# Rytova-Keldysh interaction in a polarisable sheet

## Premises and conventions

- SI units; $e>0$ is the elementary charge. A hole is a point charge $+e$, an electron a point charge $-e$. Both lie in the sheet, at separation $r>0$.
- The sheet is the plane $z=0$: infinite, of zero thickness, isotropic in the plane. Its response is static, linear and local.
- The medium at $z>0$ has relative permittivity $\varepsilon_1$, that at $z<0$ has $\varepsilon_2$. Both are uniform and isotropic. Their mean is $K=(\varepsilon_1+\varepsilon_2)/2>0$.
- The screening length $r_0>0$ is defined by the dipole moment per area of the sheet,
$$\mathbf P=-2\varepsilon_0 r_0\,\nabla_\parallel\phi\big|_{z=0}.$$
With this convention $r_0$ belongs to the sheet alone and does not contain $K$.
- The potential $\phi$ vanishes far from the charges.
- $V(r)$ is the part of the energy that depends on $r$. Self-energies do not depend on $r$, since the sheet is uniform.

**Claim.** With $\mathbf H_0$ the Struve function and $Y_0$ the Neumann function (Bessel function of the second kind),
$$V(r)=-\frac{e^2}{8\varepsilon_0 r_0}\left[\mathbf H_0\!\left(\frac{Kr}{r_0}\right)-Y_0\!\left(\frac{Kr}{r_0}\right)\right].$$

## Step 1: potential of the hole in Fourier space

Put the hole at the origin. Transform in the plane:
$$\phi(\mathbf r,z)=\int\frac{d^2q}{(2\pi)^2}\,e^{i\mathbf q\cdot\mathbf r}\,\hat\phi(q,z).$$

Off the sheet, Laplace's equation gives $\partial_z^2\hat\phi=q^2\hat\phi$. Decay at large $|z|$ and continuity at $z=0$ leave
$$\hat\phi(q,z)=\Phi(q)\,e^{-q|z|}.$$

The charge density bound in the sheet is $-\nabla_\parallel\cdot\mathbf P=2\varepsilon_0r_0\nabla_\parallel^2\phi$. Its transform is $-2\varepsilon_0r_0q^2\Phi$. The transform of the hole's density $e\,\delta(\mathbf r)$ is $e$.

Gauss's law across the sheet equates the jump of $-\varepsilon_0\varepsilon\,\partial_z\hat\phi$ to the sum of these charges:
$$\varepsilon_0(\varepsilon_1+\varepsilon_2)\,q\,\Phi=e-2\varepsilon_0r_0q^2\,\Phi .$$

Since $K=(\varepsilon_1+\varepsilon_2)/2$,
$$\Phi(q)=\frac{e}{2\varepsilon_0\,q\,(K+r_0q)}.$$

## Step 2: back to real space

The angular integral is $\int_0^{2\pi}e^{iqr\cos\theta}d\theta=2\pi J_0(qr)$. Hence
$$\phi(r,z)=\frac{e}{4\pi\varepsilon_0}\int_0^\infty\frac{J_0(qr)\,e^{-q|z|}}{K+r_0q}\,dq .$$

$J_0$ is bounded and falls off as $q^{-1/2}$, so the integrand is bounded by an integrable function for all $z$. Dominated convergence permits $z\to0$ under the integral. The electron has energy $V=-e\phi(r,0)$:
$$V(r)=-\frac{e^2}{4\pi\varepsilon_0r_0}\int_0^\infty\frac{J_0(qr)}{q+\kappa}\,dq,\qquad \kappa=\frac{K}{r_0}.$$

## Step 3: a Laplace integral

Write $1/(q+\kappa)=\int_0^\infty e^{-(q+\kappa)s}ds$. The double integral converges absolutely by the bound of Step 2, so the order may be exchanged.

The inner integral follows from the angular form of $J_0$, for $s>0$:
$$\int_0^\infty J_0(qr)e^{-qs}dq=\frac1{2\pi}\int_0^{2\pi}\frac{d\theta}{s-ir\cos\theta}
=\frac1{2\pi}\int_0^{2\pi}\frac{s\,d\theta}{s^2+r^2\cos^2\theta}=\frac1{\sqrt{s^2+r^2}}.$$

The imaginary part dropped out because $\cos\theta$ changes sign under $\theta\to\theta+\pi$. Substituting $s=rt$ and $x=\kappa r=Kr/r_0$,
$$V(r)=-\frac{e^2}{4\pi\varepsilon_0r_0}\,F(x),\qquad F(x)=\int_0^\infty\frac{e^{-xt}}{\sqrt{1+t^2}}\,dt .$$

## Step 4: differential equation for $F$

For $x\ge x_1>0$ the first two $x$-derivatives of the integrand are bounded by $t\,e^{-x_1t}$ and $t^2e^{-x_1t}$. Differentiation under the integral is therefore allowed:
$$xF''+F'+xF=\int_0^\infty\frac{xt^2-t+x}{\sqrt{1+t^2}}\,e^{-xt}dt
=-\int_0^\infty\frac{d}{dt}\left[\sqrt{1+t^2}\,e^{-xt}\right]dt=1 .$$

Now take the Struve function from its series,
$$\mathbf H_0(x)=\frac2\pi\sum_{k=0}^\infty\frac{(-1)^kx^{2k+1}}{[(2k+1)!!]^2}.$$

The operator $d^2/dx^2+x^{-1}d/dx$ sends $x^n$ to $n^2x^{n-2}$. Applied to term $k\ge1$ it gives minus term $k-1$; applied to term $k=0$ it gives $2/(\pi x)$. Therefore
$$\mathbf H_0''+\frac{\mathbf H_0'}{x}+\mathbf H_0=\frac{2}{\pi x}.$$

So $F-\frac\pi2\mathbf H_0$ solves Bessel's equation of order zero, and
$$F(x)=\frac\pi2\mathbf H_0(x)+a\,J_0(x)+b\,Y_0(x).$$

## Step 5: the two constants

Integrate $F$ by parts, with $\operatorname{arsinh}t$ as the antiderivative of $1/\sqrt{1+t^2}$; the boundary terms vanish. Then set $u=xt$:
$$F(x)=\int_0^\infty e^{-u}\operatorname{arsinh}\frac ux\,du .$$

Split the logarithm:
$$\operatorname{arsinh}\frac ux=\ln\frac{2u}{x}+\ln\frac{1+\sqrt{1+x^2/u^2}}{2}.$$

The last term tends to zero as $x\to0$. For $x\le1$ it lies between zero and its value at $x=1$, which is integrable with weight $e^{-u}$. Its integral therefore tends to zero. With $\int_0^\infty e^{-u}\ln u\,du=-\gamma$, where $\gamma$ is Euler's constant,
$$F(x)=-\ln\frac x2-\gamma+o(1)\qquad(x\to0).$$

In the same limit $\mathbf H_0\to0$, $J_0\to1$ and $Y_0=\frac2\pi\left(\ln\frac x2+\gamma\right)+o(1)$. Matching the logarithm gives $b=-\pi/2$; matching the constant then gives $a=0$. Hence
$$F(x)=\frac\pi2\left[\mathbf H_0(x)-Y_0(x)\right].$$

Inserting this in Step 3 turns the prefactor $e^2/(4\pi\varepsilon_0r_0)$ into $e^2/(8\varepsilon_0r_0)$ and proves the claim. $\blacksquare$

## Step 6: the two limits

**Nearby, $r\ll r_0/K$.** Step 5 gives the logarithmic form
$$V(r)=\frac{e^2}{4\pi\varepsilon_0r_0}\left[\ln\frac{Kr}{2r_0}+\gamma+o(1)\right].$$

The coefficient of $\ln r$ contains $r_0$ but not $K$: the surroundings enter the leading form through an additive constant.

**Far away, $r\gg r_0/K$.** The function $(1+w)^{-1/2}$ is convex, so it lies above its tangent at $w=0$. With $w=t^2$,
$$1-\frac{t^2}{2}\le\frac1{\sqrt{1+t^2}}\le1 .$$

Multiply by $e^{-xt}$ and integrate:
$$\frac1x-\frac1{x^3}\le F(x)\le\frac1x .$$

Let $V_C=-e^2/(4\pi\varepsilon_0Kr)$ be the Coulomb energy in a medium of permittivity $K$. Since $V/V_C=xF(x)$,
$$1-\left(\frac{r_0}{Kr}\right)^2\le\frac{V}{V_C}\le1 .$$

The ratio tends to 1 at large $r$. At every separation the sheet's polarisation weakens the attraction relative to $V_C$.

## Numerical illustration: suspended boron nitride monolayer

Model a suspended hexagonal boron nitride monolayer as the sheet above, with an assumed screening length $r_0=$ 0.7 nm. Vacuum on both sides means $\varepsilon_1=\varepsilon_2=K=$ 1. Take an electron and a hole 1 nm apart.

1. Argument: $x=Kr/r_0=$ 1.43.
2. Special functions: $\mathbf H_0(x)=$ 0.719 and $Y_0(x)=$ 0.351, so the bracket is 0.368.
3. Prefactor: $e^2/(8\varepsilon_0r_0)=$ 3.23 eV.
4. Interaction energy: $V=$ −1.19 eV.
5. Coulomb energy at the same separation: $V_C=$ −1.44 eV.

The ratio is $V/V_C=$ 0.826. It lies between the bounds of Step 6, which are 0.510 and 1 here. These energies are results of the model with its assumed $r_0$.

Where does the interaction pass from the logarithmic form to the Coulomb energy? The plot shows $V(r)$ with both limits of Step 6, for $r_0=$ 0.7 nm and $K=$ 1, on a logarithmic axis of separation. Well below $r_0/K$ the full result approaches the straight line of the logarithmic form, and well above it $V$ approaches $V_C$ from the side of weaker attraction.

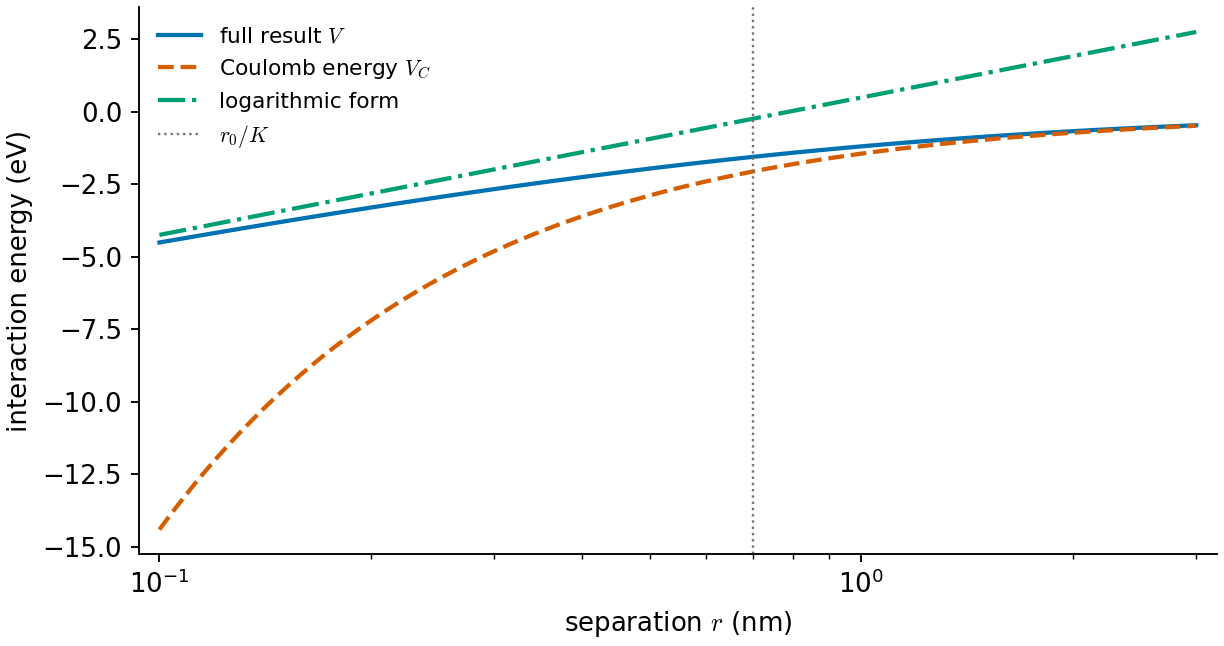

